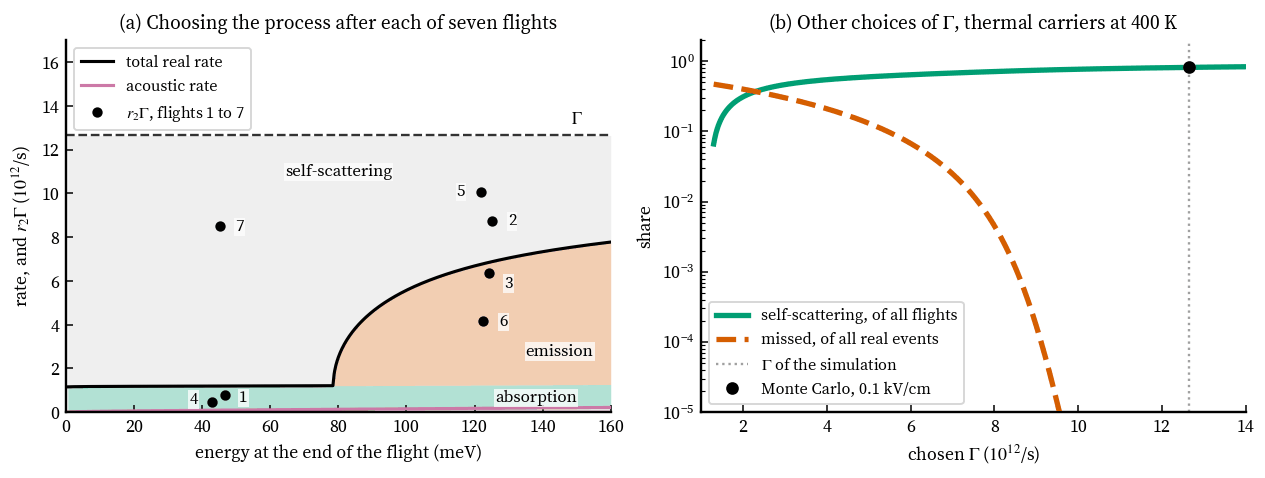

# Self-scattering as empty height

In a Monte Carlo simulation of one carrier in a model polar semiconductor, every free flight is drawn with the same constant rate $\Gamma$. What ends the flight is decided afterwards, by a random number $r_2$ uniform between 0 and 1.

Panel (a) turns that decision into geometry. The final energy fixes a vertical line, and $r_2\Gamma$ is a point dropped uniformly on it between zero and the dashed line. Below the black curve, each band's thickness is a true scattering rate, so real processes occur in the right proportions. The grey band is filler: a point there leaves the wavevector unchanged, and the flight simply continues.

Compare flights 3 and 5. Dividing the black curve's height near their energy by $\Gamma$ gives the chance of a real event: slightly over one half. Take such odds from heights, not from counting dots, since this sequence was selected for early real events.

## Lowering the ceiling

Now slide the dashed line down to $8\times10^{12}\,\mathrm{s^{-1}}$. It still clears the whole black curve in (a), yet the orange curve in (b) is not zero there. The missed events must therefore come from thermal carriers beyond 160 meV, where the real rate rises through the lowered ceiling and its top is cut off.

The run behind this took 5.5 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
